# Optical peaking and bandwidth of a critically coupled ring modulator

A ring or disk modulator converts a shift of its resonance frequency into a change of transmitted power. Because the resonator stores light, this conversion depends on the modulation frequency. We derive the small-signal response from the equation of motion of the stored field. For critical coupling we then find the detuning at which the response begins to rise above its DC value, which is called optical peaking, and the electrical 3 dB frequency at any nonzero detuning.

## 1. Premises and conventions

1. **One mode.** A single travelling-wave mode of angular frequency $\omega_r$ couples without excess loss to one bus waveguide. It does not couple to the counter-propagating mode. The shape of the resonator does not enter, so rings and disks are treated alike.
2. **Slow envelopes.** Decay rates, detuning and modulation frequency are all much smaller than $\omega_r$ and than the angular frequency spacing between modes. The stored field is then described by one complex amplitude.
3. **Linear cavity.** The resonance frequency and the decay rates are independent of the stored energy. The input is a monochromatic laser of constant power.
4. **Pure resonance shift.** The drive moves the resonance without delay and leaves the decay rates unchanged.
5. **Small signal.** The output is calculated to first order in the resonance shift.
6. **Flat detection.** The photocurrent is proportional to the transmitted power, with a factor independent of modulation frequency, and flows into a fixed resistance.
7. **Critical coupling.** The mode decays into the bus at the same rate as into all other channels together. We impose this from Section 4 onward.

Optical fields are written as an envelope times $e^{-i\omega_L t}$, where $\omega_L$ is the laser angular frequency. The cavity envelope $a$ is normalised so that $|a|^2$ is the stored energy. The input envelope $s$ is real, with $s^2=P_{\rm in}$, and the output envelope $s_{\rm out}$ gives the transmitted power $P=|s_{\rm out}|^2$.

The detuning at the bias point is

$$D=\omega_L-\omega_r ,$$

so $D>0$ places the laser on the short-wavelength side of the resonance. The drive changes the detuning to $D+\delta(t)$, which means that it lowers the resonance frequency by $\delta(t)$.

All decay rates are **amplitude** rates. With $g_0$ for intrinsic loss and $g_e$ for decay into the bus, the loaded rate is

$$g=g_0+g_e .$$

The energy of the undriven cavity decays as $e^{-2gt}$. The loaded quality factor is $\omega_r$ divided by the energy decay rate, so

$$Q=\frac{\omega_r}{2g},\qquad f_g\equiv\frac{g}{2\pi}=\frac{f_r}{2Q}, \tag{1}$$

where $f_r=\omega_r/2\pi$. The frequency $f_g$ sets the scale of every result below.

## 2. Equation of motion and static transmission

Under premises 1 to 4, the envelope rotates at the instantaneous detuning, decays at the rate $g$, and is fed by the input. The output is the sum of the directly transmitted wave and the wave leaving the cavity. These statements are the temporal coupled-mode equations,

$$\frac{da}{dt}=\left[i\left(D+\delta\right)-g\right]a+\kappa s,\qquad s_{\rm out}=s-\kappa a , \tag{2}$$

with the phase of $a$ chosen to make the coupling coefficient $\kappa$ real and positive.

Energy conservation fixes $\kappa$. The two parts of Eq. (2) give

$$\frac{d|a|^2}{dt}=-2g|a|^2+\kappa s\,(a+a^*) ,$$

$$P_{\rm in}-P=\kappa s\,(a+a^*)-\kappa^2|a|^2 .$$

Eliminating the term in $a+a^*$ leaves

$$\frac{d|a|^2}{dt}=P_{\rm in}-P-\left(2g-\kappa^2\right)|a|^2 .$$

The last term must equal the intrinsic power loss $2g_0|a|^2$. Hence $\kappa^2=2g_e$.

For $\delta=0$ the steady state follows from setting $da/dt=0$. The stored amplitude $\bar a$ and the field transmission $\eta=s_{\rm out}/s$ are

$$\bar a=\frac{\kappa s}{g-iD},\qquad \eta=1-\frac{2g_e}{g-iD}=\frac{g_0-g_e-iD}{g-iD}. \tag{3}$$

Since $g^2-(g_0-g_e)^2=4g_0g_e$, the power transmission is

$$T=|\eta|^2=1-\frac{4g_0g_e}{g^2+D^2}. \tag{4}$$

This is a Lorentzian dip with half its full depth at $D=\pm g$. In ordinary frequency its full width is therefore $2f_g=f_r/Q$. When $g_0=g_e$, the transmission vanishes on resonance.

## 3. Response to a small resonance shift

### The perturbed cavity field

Write $a=\bar a+a_1$, with $a_1$ of first order in $\delta$. On insertion into Eq. (2), the zeroth-order terms cancel by Eq. (3). The product $\delta\,a_1$ is of second order and is dropped under premise 5. What remains is

$$\frac{da_1}{dt}=(iD-g)\,a_1+i\,\bar a\,\delta(t).$$

The modulation thus acts as a source proportional to the field already stored. Multiply by the integrating factor $e^{-(iD-g)t}$ and integrate from the distant past. Because $g>0$, the initial condition has decayed, and

$$a_1(t)=i\bar a\int_0^\infty e^{(iD-g)\tau}\,\delta(t-\tau)\,d\tau . \tag{5}$$

### The perturbed output power

The output field is $s_{\rm out}=\eta s-\kappa a_1$. Its squared modulus is $TP_{\rm in}+P_1$ to first order, where

$$P_1(t)=-\kappa s\left[\eta^*a_1(t)+\eta\,a_1^*(t)\right].$$

This term is the beat between the steadily transmitted carrier and the light that the modulation generates. Since $\delta$ is real, inserting Eq. (5) gives a real convolution:

$$\frac{P_1(t)}{P_{\rm in}}=\int_0^\infty k(\tau)\,\delta(t-\tau)\,d\tau,\qquad k(\tau)=C\,e^{(iD-g)\tau}+C^*e^{(-iD-g)\tau}.$$

The constant $C$ follows from Eq. (3) and $\kappa^2=2g_e$:

$$C=-\frac{i\kappa\,\eta^*\bar a}{s}=\frac{2g_e\left[D-i(g_0-g_e)\right]}{g^2+D^2}.$$

Adding the two conjugate terms gives the impulse response

$$k(\tau)=\frac{4g_e}{g^2+D^2}\,e^{-g\tau}\left[D\cos D\tau+(g_0-g_e)\sin D\tau\right]. \tag{6}$$

It oscillates at the detuning, because light left in the cavity rings at $\omega_r$ and beats with the laser at $\omega_L$.

### The transfer function

Define $G(p)=\int_0^\infty k(\tau)e^{-p\tau}d\tau$. A drive $\delta=\delta_m\cos\omega t$ then produces

$$P_1=P_{\rm in}\,\delta_m\,{\rm Re}\left[G(i\omega)\,e^{i\omega t}\right].$$

The Laplace transforms of $e^{-g\tau}\cos D\tau$ and $e^{-g\tau}\sin D\tau$ have the common denominator $(p+g)^2+D^2$ and the numerators $p+g$ and $D$, respectively. The bracket in Eq. (6) therefore contributes the numerator

$$D(p+g)+(g_0-g_e)D=D\,(p+2g_0),$$

and the transfer function is

$$G(p)=\frac{4g_eD}{g^2+D^2}\;\frac{p+2g_0}{(p+g)^2+D^2}. \tag{7}$$

It has two poles, at $p=-g\pm iD$, and one real zero, at $p=-2g_0$. At zero frequency,

$$G(0)=\frac{8g_0g_eD}{(g^2+D^2)^2}=\frac{dT}{dD},$$

as differentiation of Eq. (4) confirms. A slow drive traces out the static transmission curve.

## 4. Specialising to critical coupling

Now set $g_0=g_e=g/2$, which puts the zero at $p=-g$. Introduce the dimensionless quantities

$$d=\frac{D}{g},\qquad A=1+d^2,\qquad x=\frac{\omega}{g},\qquad y=x^2 .$$

The bias transmission and the magnitude of the dimensionless DC slope become

$$T=\frac{d^2}{A},\qquad S=g\,|G(0)|=\frac{2|d|}{A^2}. \tag{8}$$

At $d=0$, Eq. (7) vanishes at every frequency: no carrier is transmitted, so there is no first-order beat. We therefore take $d\neq0$ and treat $d\to0$ as a limit.

Dividing Eq. (7) by its DC value gives the normalised response

$$H=\frac{G(i\omega)}{G(0)}=\frac{A\,(1+ix)}{(1+ix)^2+d^2}. \tag{9}$$

Partial fractions show where it comes from:

$$H=\frac{A}{2}\left[\frac{1}{1+i(x-d)}+\frac{1}{1+i(x+d)}\right].$$

By Eq. (5), a sinusoidal drive generates two optical sidebands, at $\omega_L-\omega$ and $\omega_L+\omega$. The first term is the beat of the lower sideband with the carrier, and the second is that of the upper sideband. Each is weighted by the cavity Lorentzian at its own frequency. As $\omega$ rises from zero, one sideband moves toward the resonance and reaches it at $\omega=|D|$, while the other moves away. Peaking is decided by the sum of these two complex amplitudes.

By premise 6 the photocurrent amplitude is proportional to $|H|$, and the electrical signal power to $|H|^2$. We quote the power ratio $|H|^2$ in decibels and define the **electrical 3 dB frequency** by $|H|^2=1/2$.

The denominator of Eq. (9) equals $A-x^2+2ix$. Taking squared moduli,

$$|H|^2=\frac{A^2(1+y)}{N(y)}, \tag{10}$$

where

$$N(y)=(A-y)^2+4y=y^2-2(A-2)\,y+A^2 .$$

The first form shows that $N>0$ for all $y\ge0$, so we may multiply inequalities by it. The detuning enters Eq. (10) through $d^2$. The two sides of the resonance thus have the same normalised response, although the sign of $G(0)$ is opposite.

## 5. Onset of optical peaking

### The threshold

The response is peaked if $|H|^2>1$ at some frequency. Subtracting 1 from Eq. (10), the constant terms $A^2$ in the numerator cancel:

$$|H|^2-1=\frac{y\,(K-y)}{N(y)},\qquad K=A^2+2(A-2). \tag{11}$$

If $K\le0$, the right side is negative for every $y>0$, and the response stays below its DC value. If $K>0$, the response exceeds its DC value throughout the band $0<y<K$. Peaking therefore occurs if and only if $K>0$.

Because $K=(A+1)^2-5$ and $A$ is positive, the condition is $A>\sqrt5-1$. With $A=1+d^2$ it reads

$$\boxed{\;\frac{|D|}{g}>d_c=\sqrt{\sqrt5-2}\;} \tag{12}$$

Numerically, $d_c$ = 0.486. At the threshold, Eq. (11) reduces to $|H|^2=1-x^4/N$. The term in $\omega^2$ is absent, so the response there is maximally flat.

The roles of the zero and the poles can be separated. The initial slope of Eq. (10) with respect to $y$ is

$$\frac{K}{A^2}=1+\frac{2(A-2)}{A^2}.$$

The first term comes from the zero and the second from the pole pair. The poles by themselves would give a rising response when the second term is positive, that is, for $|d|>1$. The zero lowers this threshold to $d_c$.

### Position and height of the peak

Differentiating Eq. (10) gives

$$\frac{d|H|^2}{dy}=\frac{A^2\left(K-2y-y^2\right)}{N^2}.$$

For $K>0$ this changes sign once on $y>0$, from positive to negative, at $y_p=\sqrt{1+K}-1$. Since $1+K=(A-1)(A+3)=d^2(d^2+4)$, the peak frequency $\omega_p$ obeys

$$\left(\frac{\omega_p}{g}\right)^2=y_p=|d|\sqrt{d^2+4}-1. \tag{13}$$

At a stationary point of a quotient, the quotient equals the ratio of the derivatives of its numerator and denominator. Here that ratio is $A^2/[2(y_p+2-A)]$, and its denominator equals $2|d|\left(\sqrt{d^2+4}-|d|\right)$. Rationalising gives the peak height

$$|H|^2_{\max}=\frac{A^2\left(\sqrt{d^2+4}+|d|\right)}{8|d|},\qquad |d|\ge d_c . \tag{14}$$

### Peaking and step overshoot

At critical coupling the sine term in Eq. (6) vanishes, and $k(\tau)/G(0)=Ag\,e^{-g\tau}\cos D\tau$. Integrating from $0$ to $t$ gives the response to a small step, normalised to its final value:

$$r(t)=1-e^{-gt}\left(\cos Dt-d\sin Dt\right).$$

Its first maximum lies at the first zero of $\cos Dt$, namely $t=\pi/(2|D|)$. The overshoot there is

$$r_{\max}-1=|d|\,e^{-\pi/(2|d|)}. \tag{15}$$

This is positive for every nonzero detuning and equals 1.92 % at $d_c$. Equation (12) is thus a threshold for the frequency response, and a bias below it still gives some overshoot in time.

## 6. The electrical 3 dB frequency

Setting Eq. (10) equal to $1/2$ gives $N(y)=2(1+y)A^2$. Collecting powers of $y$,

$$y^2-2By-A^2=0,\qquad B=A^2+A-2. \tag{16}$$

The roots are $y=B\pm\sqrt{B^2+A^2}$. Their product is $-A^2$, so one is positive and the other negative. The response therefore crosses the half-power level at a single frequency, whether or not it has a peak. The positive root is

$$\boxed{\;\left(\frac{\omega_{3\rm dB}}{g}\right)^2=A^2+A-2+\sqrt{\left(A^2+A-2\right)^2+A^2}\;} \tag{17}$$

with $A=1+(D/g)^2$. Writing $x_3=\omega_{3\rm dB}/g$ and using Eq. (1), the bandwidth in ordinary frequency is

$$f_{3\rm dB}=x_3\,\frac{f_r}{2Q}.$$

For $A\ge1$, the quantity $B=(A-1)(A+2)$ is non-negative and increases with $A$. The bandwidth consequently increases monotonically with $|D|$ at fixed $g$. Four cases mark out its range.

**Approaching resonance.** As $d\to0$, we have $A\to1$ and $B\to0$, so $x_3\to1$. In Eq. (9) the zero cancels one of the two merging poles and leaves $H=1/(1+ix)$. The bandwidth tends to $f_r/(2Q)$, half the optical linewidth, while the signal tends to zero.

**At the onset of peaking.** Here $A=\sqrt5-1$. The condition $K=0$ gives $A^2=2(2-A)$, so $B=2-A=3-\sqrt5$. Equation (17) yields $x_3$ = 1.49. By monotonicity, this is the largest bandwidth available without a peak at a given $g$.

**At the steepest static slope.** From Eq. (8), $dS/d|d|=2(1-3d^2)/A^3$. The DC slope is therefore largest at $|d|=1/\sqrt3$, where $A=4/3$, $T=1/4$ and $S=3\sqrt3/8$. Equation (17) then gives $x_3$ = 1.69. Since $1/3>\sqrt5-2$, the bias of largest DC signal lies inside the peaked range. Its peak height, from Eq. (14), is 0.10 dB.

**Far from resonance.** For $A\gg1$, Eq. (17) approaches $x_3=A\sqrt{2}$. The slope falls as $2|d|/A^2$, so the product $Sx_3$ falls as $2\sqrt2/|d|$. The bandwidth grows in this limit, but it is measured against a DC signal that shrinks faster.

### Detuning for a required bandwidth

Equation (16) is also a quadratic in $A$:

$$(2y+1)A^2+2yA-y(y+4)=0 .$$

For a target $y=(f_{3\rm dB}/f_g)^2>1$, its positive root and the required detuning are

$$A=\frac{\sqrt{2y\,(y^2+5y+2)}-y}{2y+1},\qquad |D|=g\sqrt{A-1}. \tag{18}$$

## 7. Range of validity

The threshold, Eq. (12), and the bandwidth, Eq. (17), hold under premises 1 to 7. By premise 4, they describe the conversion of resonance shift into optical power. If a linear electrical network lies between the source and the resonance shift, its transfer function multiplies Eq. (9), and the half-power point of the whole link must be found from that product.

Premise 5 can be written as two conditions on the drive amplitude $\delta_m$. Equation (5) gives the bound $|a_1|\le|\bar a|\,\delta_m/g$, so the perturbation of the stored field is small when $\delta_m\ll g$. At critical coupling, Eq. (3) gives $\kappa|\bar a|/(|\eta|s)=g/|D|$. The modulated output field $\kappa a_1$ is then at most $\delta_m/|D|$ times the transmitted carrier, so it is small when $\delta_m\ll|D|$.

Premise 7 fixes the position of the zero. For other couplings, put $z=2g_0/g$. By Eq. (7), the factor $1+y$ in Eq. (10) becomes $1+y/z^2$, and the peaking condition becomes $A^2/z^2+2(A-2)>0$, or

$$A>\frac{4}{1+\sqrt{1+4/z^2}}.$$

The right side increases with $z$ and equals $\sqrt5-1$ at $z=1$. Overcoupling ($z<1$) lowers the threshold on $A$, and undercoupling ($z>1$) raises it.

## 8. Numerical illustration: a silicon microdisk

Take a model silicon microdisk that satisfies the seven premises, with a loaded $Q$ of 15000 and a resonance wavelength $\lambda_r$ of 1550 nm. The laser delivers 1 mW to the bus and is biased at $f_D\equiv D/(2\pi)$ = 5 GHz. For the drive we assume a resonance-shift amplitude $\delta_m/(2\pi)$ of 0.2 GHz. The results are those of this model.

**Cavity scales.** The resonance frequency is $f_r=c/\lambda_r$ = 193.4 THz, where $c$ is the speed of light. Equation (1) gives $f_g$ = 6.45 GHz, so the full optical linewidth is 12.9 GHz. To first order in the detuning, the laser is offset from the resonance in wavelength by $|d|\,\lambda_r/(2Q)$, and $|d|=1$ corresponds to 51.7 pm.

**Onset.** By Eq. (12), peaking begins at $|f_D|$ = 3.13 GHz, a wavelength offset of 25.1 pm.

**Bias point.** The chosen detuning gives $d$ = 0.776, an offset of 40.1 pm, which is above the onset. Then $A$ = 1.60. Equation (8) gives $T$ = 0.376 and $S$ = 0.605. The small-signal ratios are $\delta_m/g$ = 0.031 and $\delta_m/D$ = 0.040. At low frequency the transmitted power oscillates with the amplitude $P_{\rm in}S\,\delta_m/g$ = 0.0188 mW about a mean of 0.376 mW.

**Peak.** From Eq. (13) and Eq. (14), the response has a peak of 0.82 dB at 5.25 GHz. By Eq. (11), the response returns to its DC value at $f_g\sqrt K$ = 8.57 GHz. Equation (15) gives a step overshoot of 10.2 %, reached 50 ps after the step.

**Bandwidth.** With $B$ = 2.17, Eq. (17) gives $x_3$ = 2.20. The electrical 3 dB frequency is **14.2 GHz**, which exceeds the full optical linewidth.

The table places this bias among other biases of the same disk.

| Bias | $d$ | $f_D$ (GHz) | $T$ | $S$ | Peak (dB) | $f_{3\rm dB}$ (GHz) |
|---|---|---|---|---|---|---|
| Limit $d\to0$ | 0 | 0 | 0 | 0 | none | 6.45 |
| Onset of peaking | 0.486 | 3.13 | 0.191 | 0.636 | 0 | 9.60 |
| Steepest slope | 0.577 | 3.72 | 0.250 | 0.650 | 0.10 | 10.9 |
| Chosen bias | 0.776 | 5 | 0.376 | 0.605 | 0.82 | 14.2 |
| Half transmission | 1 | 6.45 | 0.500 | 0.500 | 2.09 | 18.8 |
| One full linewidth | 2 | 12.9 | 0.800 | 0.160 | 8.78 | 48.4 |

Moving from the steepest slope to the chosen bias raises the bandwidth by 31 % and lowers the DC signal by 6.9 %. To reach 20 GHz with the same disk, Eq. (18) calls for $|f_D|$ = 6.80 GHz. At that bias the peak is 2.4 dB and the DC signal is 73 % of its largest value.

The half-power crossing moves to higher frequency as the detuning grows, and beyond $d_c$ = 0.486 a peak rises ahead of the roll-off. The figure shows this with $|H|^2$ from Eq. (10) for the same disk, $f_g$ = 6.45 GHz, at five of the biases in the table, including the chosen $d$ = 0.776. Each curve is normalised to its own DC value, so the loss of signal near resonance and at large detuning does not appear.

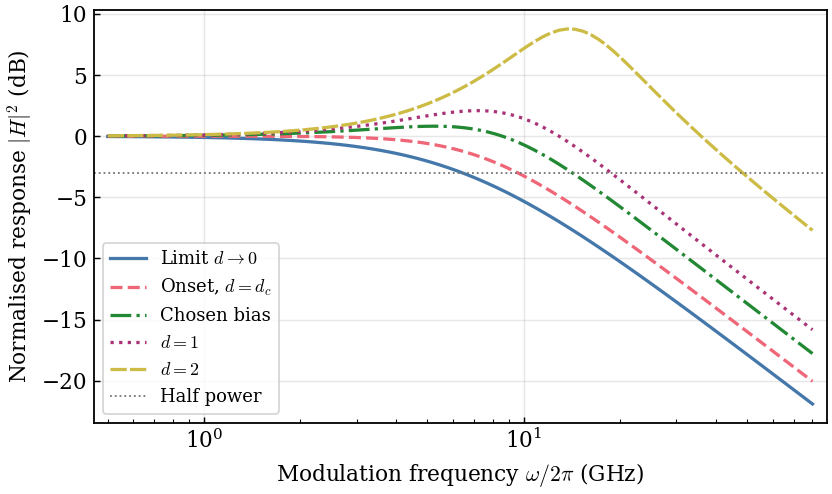

